Poole-Frenkel barrier lowering at a charged nitride trap

PREMISES AND CONVENTIONS

The storage nitride is a uniform, linear, isotropic dielectric of permittivity ε = εᵣε₀. One trap sits at the origin. It is neutral while it holds its electron and has charge +q after the electron has left. Here q > 0 is the elementary charge, and the emptied trap acts as a fixed point charge.

The applied field is uniform, has magnitude F > 0 and points along −z. Its force on an electron is therefore qF along +z. The distance from the trap is r, and θ is the angle from the +z axis.

The conduction band edge follows the electrostatic energy U of the electron. U = 0 is the band edge that the applied field alone gives at z = 0. The trap level lies at −Eₜ, with Eₜ > 0, and the field leaves it there. The electron escapes over the barrier by thermal activation; tunnelling is left out of the model. Energies in the formulas are in joules, and division by q gives their values in eV.

PROBLEM 1. The energy landscape

Find U(r, θ) for the electron outside the emptied trap.

Solution. The trap pulls the electron inward with the force q²/(4πεr²). The work needed to take the electron from r to infinity against this force is

∫ᵣ^∞ q²/(4πεs²) ds = q²/(4πεr).

The Coulomb energy, zero at infinity, is minus this work. The applied force qF along +z has the energy −qFz, with z = r cos θ. The sum is

U(r, θ) = −q²/(4πεr) − qFr cos θ.

On the +z axis the first term rises with r and the second falls. Their competition sets the barrier.

PROBLEM 2. The maximum along the electron's downhill direction

Find the place and the height of the maximum of U on the axis θ = 0.

Solution. On this axis

dU/dr = q²/(4πεr²) − qF.

The derivative is positive at small r, falls steadily with r, and vanishes at

rₘ = √(q/(4πεF)).

Beyond rₘ it is negative, so U has its highest value on the axis at rₘ. There the trap's pull balances the applied force.

For the height, write the condition as q/(4πε) = Frₘ². The Coulomb term is then −q²/(4πεrₘ) = −qFrₘ, which equals the field term. Hence

U(rₘ) = −2qFrₘ = −√(4q²F² · q/(4πεF)) = −√(q³F/(πε)).

Without the field, U rises toward 0 as r grows. With the field, the top lies below 0 by

ΔΦ = β√F, with β = √(q³/(πε)).

Half of the lowering is the Coulomb energy still missing at rₘ. The other half is the energy gained from the field on the way there.

PROBLEM 3. The top on the axis is the lowest pass

The electron can move in three dimensions. Show that no path out of the trap has a lower top than the axis path.

Solution. Take the sphere r = rₘ. With q²/(4πεrₘ) = qFrₘ, the energy on it is

U(rₘ, θ) = −qFrₘ(1 + cos θ) ≥ −2qFrₘ.

A continuous path from the trap to a point outside the sphere crosses the sphere. Its highest energy is therefore at least −2qFrₘ. The axis path reaches this bound, so its top is the lowest pass.

The curvatures show the shape of the pass. Let κ = q²/(4πεrₘ³). Along z, the second derivative of U at the pass is −2κ. At a sideways distance w from the axis, in the plane z = rₘ, the Coulomb energy is −q²/(4πε√(w² + rₘ²)), whose second derivative at w = 0 is +κ. The pass is a maximum along z and a minimum in both sideways directions: a saddle. The three curvatures add to −2κ + κ + κ = 0, as Laplace's equation demands away from the trap charge.

On a straight line at an angle θ < π/2, the field term is −q(F cos θ)r. Problem 2 applies with F cos θ in place of F, and the lowering on that line is β√(F cos θ).

PROBLEM 4. The role of the trap's charge state

Let the emptied trap have the charge Zq. Find the lowering for Z > 0 and for Z = 0.

Solution. For Z > 0 the axis energy is

U(r) = −Zq²/(4πεr) − qFr.

The force balance gives r = √Z · rₘ. Both terms of U are again equal there, so the lowering is

2qF√Z · rₘ = √Z · β√F.

For Z = 0, which is a trap that is negative when full and neutral when empty, U = −qFr. This falls from its value 0 at r = 0, with no maximum at r > 0. The point-charge model then gives no lowering.

The coefficient β thus belongs to Z = 1: neutral when full, positive when empty. The charge that counts is the one left behind by the electron.

PROBLEM 5. Comparison with the Schottky effect

An electron is in the same dielectric at a distance x from a plane, ideally conducting metal surface. The applied force qF drives it away from the metal. Find the barrier lowering and compare it with that of the trap.

Solution. The metal acts on the electron like an image charge +q at the distance x behind the surface. The two charges are 2x apart, so the pull is

q²/(4πε(2x)²) = q²/(16πεx²).

Integration from x to infinity gives the image energy −q²/(16πεx). With the field,

U_S(x) = −q²/(16πεx) − qFx.

The maximum is at

xₘ = √(q/(16πεF)) = rₘ/2,

where both terms are equal, and the lowering is

2qFxₘ = qFrₘ = β_S√F, with β_S = √(q³/(4πε)).

Hence β = 2β_S.

The factor follows from the strength of the attraction. For an energy −A/r − qFr, the maximum lies at r = √(A/(qF)) and the lowering is 2√(AqF). The trap has A = q²/(4πε), and the image has a quarter of this. The square root turns the factor 4 into a factor 2. The trap charge stays in place as the electron leaves, whereas the image recedes from it.

PROBLEM 6. The remaining barrier and its end

Find the barrier seen from the trap level, the field at which it vanishes, and the points on the axis where U equals the level.

Solution. The level is at −Eₜ and the pass at −β√F. The barrier is

Φ(F) = Eₜ − β√F.

It vanishes at

F₀ = (Eₜ/β)² = πεEₜ²/q³.

The points where U = −Eₜ obey

qFr² − Eₜr + q²/(4πε) = 0.

Since 4 · qF · q²/(4πε) = β²F, the roots are

r± = [Eₜ ± √(Eₜ² − β²F)]/(2qF).

For F < F₀ they are real and distinct, and the barrier lies between them. Their product is q/(4πεF) = rₘ², so the top sits at the geometric mean of its two edges. At F = F₀ the edges meet at rₘ. The activated rate below is used for F < F₀.

PROBLEM 7. Emission rate and permittivity

Let the emission rate be e(F) = ν exp(−Φ/(kT)), with a prefactor ν independent of F, Boltzmann's constant k and temperature T. Find the effect of the field, and obtain ε from the rates at two fields F₁ < F₂.

Solution. Insert Φ:

e(F)/e(0) = exp(b), with b = β√F/(kT).

A plot of ln e against √F is a straight line of slope β/(kT). For the ratio ρ = e(F₂)/e(F₁),

kT ln ρ = β(√F₂ − √F₁).

Square this, insert β² = q³/(πε) and solve for ε:

ε = q³F₁[√(F₂/F₁) − 1]² / [π(kT ln ρ)²].

As a made-up reading, let the rate rise by a factor of 50 between 0.5 and 1 MV/cm at 300 K. The formula gives εᵣ = 4.83.

If the same line is read with the Schottky coefficient, β² is replaced by β²/4 = q³/(4πε). The permittivity then comes out four times too small, here as εᵣ = 1.21. A wrong choice of charge geometry thus enters the deduced permittivity as a factor of 4.

The rate's sensitivity follows from b ∝ √(F/ε):

d ln e/d ln F = +b/2 and d ln e/d ln ε = −b/2.

A small relative error in ε appears in the rate multiplied by b/2, with the opposite sign.

PROBLEM 8. Average over directions

The rate of Problem 7 gives all attempts the barrier of the lowest pass. Now let the attempts be spread evenly over the solid angle, each along a straight line from the trap. Lines with θ < π/2 have the barrier Eₜ − β√(F cos θ). Lines with θ ≥ π/2 are assigned the barrier Eₜ as a premise of the model. Find the factor A(b) by which the field raises the total rate.

Solution. The backward half of the solid angle contributes 1/2. In the forward half, put u = cos θ. The share of the solid angle between u and u + du is du/2, so

A(b) = 1/2 + (1/2) ∫₀¹ exp(b√u) du.

With u = η² and du = 2η dη, the integral is

2 ∫₀¹ η exp(bη) dη = 2[1 + (b − 1)eᵇ]/b².

Therefore

A(b) = 1/2 + [1 + (b − 1)eᵇ]/b².

Two limits check the form. For b → 0, the expansion of the exponential under the integral gives A = 1 + b/3 + …, so A(0) = 1, as it must be without a field. For b → ∞, the term eᵇ/b leads, and bA/eᵇ → 1.

For b > 0, the integrand exp(b√u) is below eᵇ for u < 1, and the backward half contributes less than eᵇ/2. Hence A(b) < eᵇ. The average changes the rate factor, while the lowering of the best pass remains β√F.

PROBLEM 9. Silicon-rich SiN1.1 at 1 MV/cm

Apply the results to a model storage layer with the nominal composition SiN1.1. This N/Si ratio is below the 4/3 of Si₃N₄, so the layer is silicon-rich. The field in the layer is 1 MV/cm and the temperature is 300 K.

The assumed model parameters are εᵣ = 5, a trap depth Eₜ = 1.2 eV, a prefactor ν = 10¹² s⁻¹ and a layer thickness of 8 nm. The trap is in the middle of the layer, is positive when empty, and the surroundings are given the same permittivity as the layer. The numbers below are results of this model.

Find the position of the pass, the lowering, the remaining barrier and the mean emission time.

Solution.

Step 1: position. From Problem 2,

rₘ = √(q/(4πεF)) = 1.70 nm.

The interface is 4.0 nm from the trap, so the pass lies inside the layer.

Step 2: lowering. The coefficient is

β = √(q³/(πε)) = 0.339 eV/(MV/cm)^½,

and at the stated field

β√F = 0.339 eV.

The product 2qFrₘ gives the same value. The Schottky coefficient would give half, 0.170 eV.

Step 3: barrier.

Φ = Eₜ − β√F = 0.861 eV.

It would vanish at F₀ = 12.5 MV/cm. The stated field is below this, as Problem 6 requires.

Step 4: rate factor. The lowering in units of kT is b = 13.1. With the barrier of the lowest pass for all attempts, the field raises the rate by

eᵇ = 5.03 × 10⁵.

With the average over directions, it raises the rate by

A(b) = 3.54 × 10⁴.

The average is smaller by a factor of 14.2.

Step 5: mean emission time. Without the field it is

τ(0) = exp(Eₜ/(kT))/ν = 1.44 × 10⁸ s.

Division by the two rate factors gives

τ = 287 s for the lowest pass,
τ = 4070 s for the average over directions.

Step 6: change of field. The same formulas, with the same model parameters, give:

F (MV/cm) | rₘ (nm) | β√F (eV) | Φ (eV)
0.25 | 3.39 | 0.170 | 1.03
1 | 1.70 | 0.339 | 0.861
4 | 0.849 | 0.679 | 0.521

Each row has four times the field of the row above. The pass moves to half the distance, and the lowering doubles.

Step 6 is drawn here as the energy U on the axis θ = 0 against the distance r from the trap, without a field and at the three fields of the table, with εᵣ = 5 and Eₜ = 1.2 eV held fixed. Without a field the energy only rises with r. With a field it has a top, which moves toward the trap and comes down toward the trap level as the field grows.

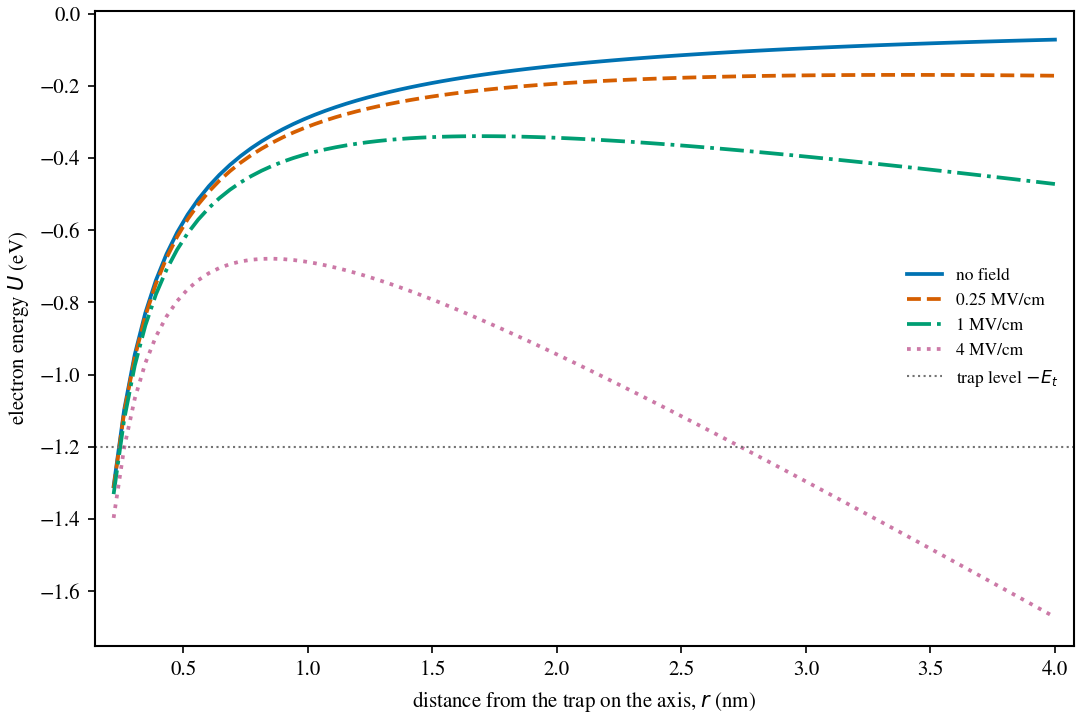

Result. For a trap that is positive after emission, the barrier along the electron's downhill direction falls by β√F with β = √(q³/(πε)), twice the Schottky coefficient. Its top is at rₘ = √(q/(4πεF)). In the model SiN1.1 layer at 1 MV/cm, this takes the barrier from 1.2 eV to 0.861 eV.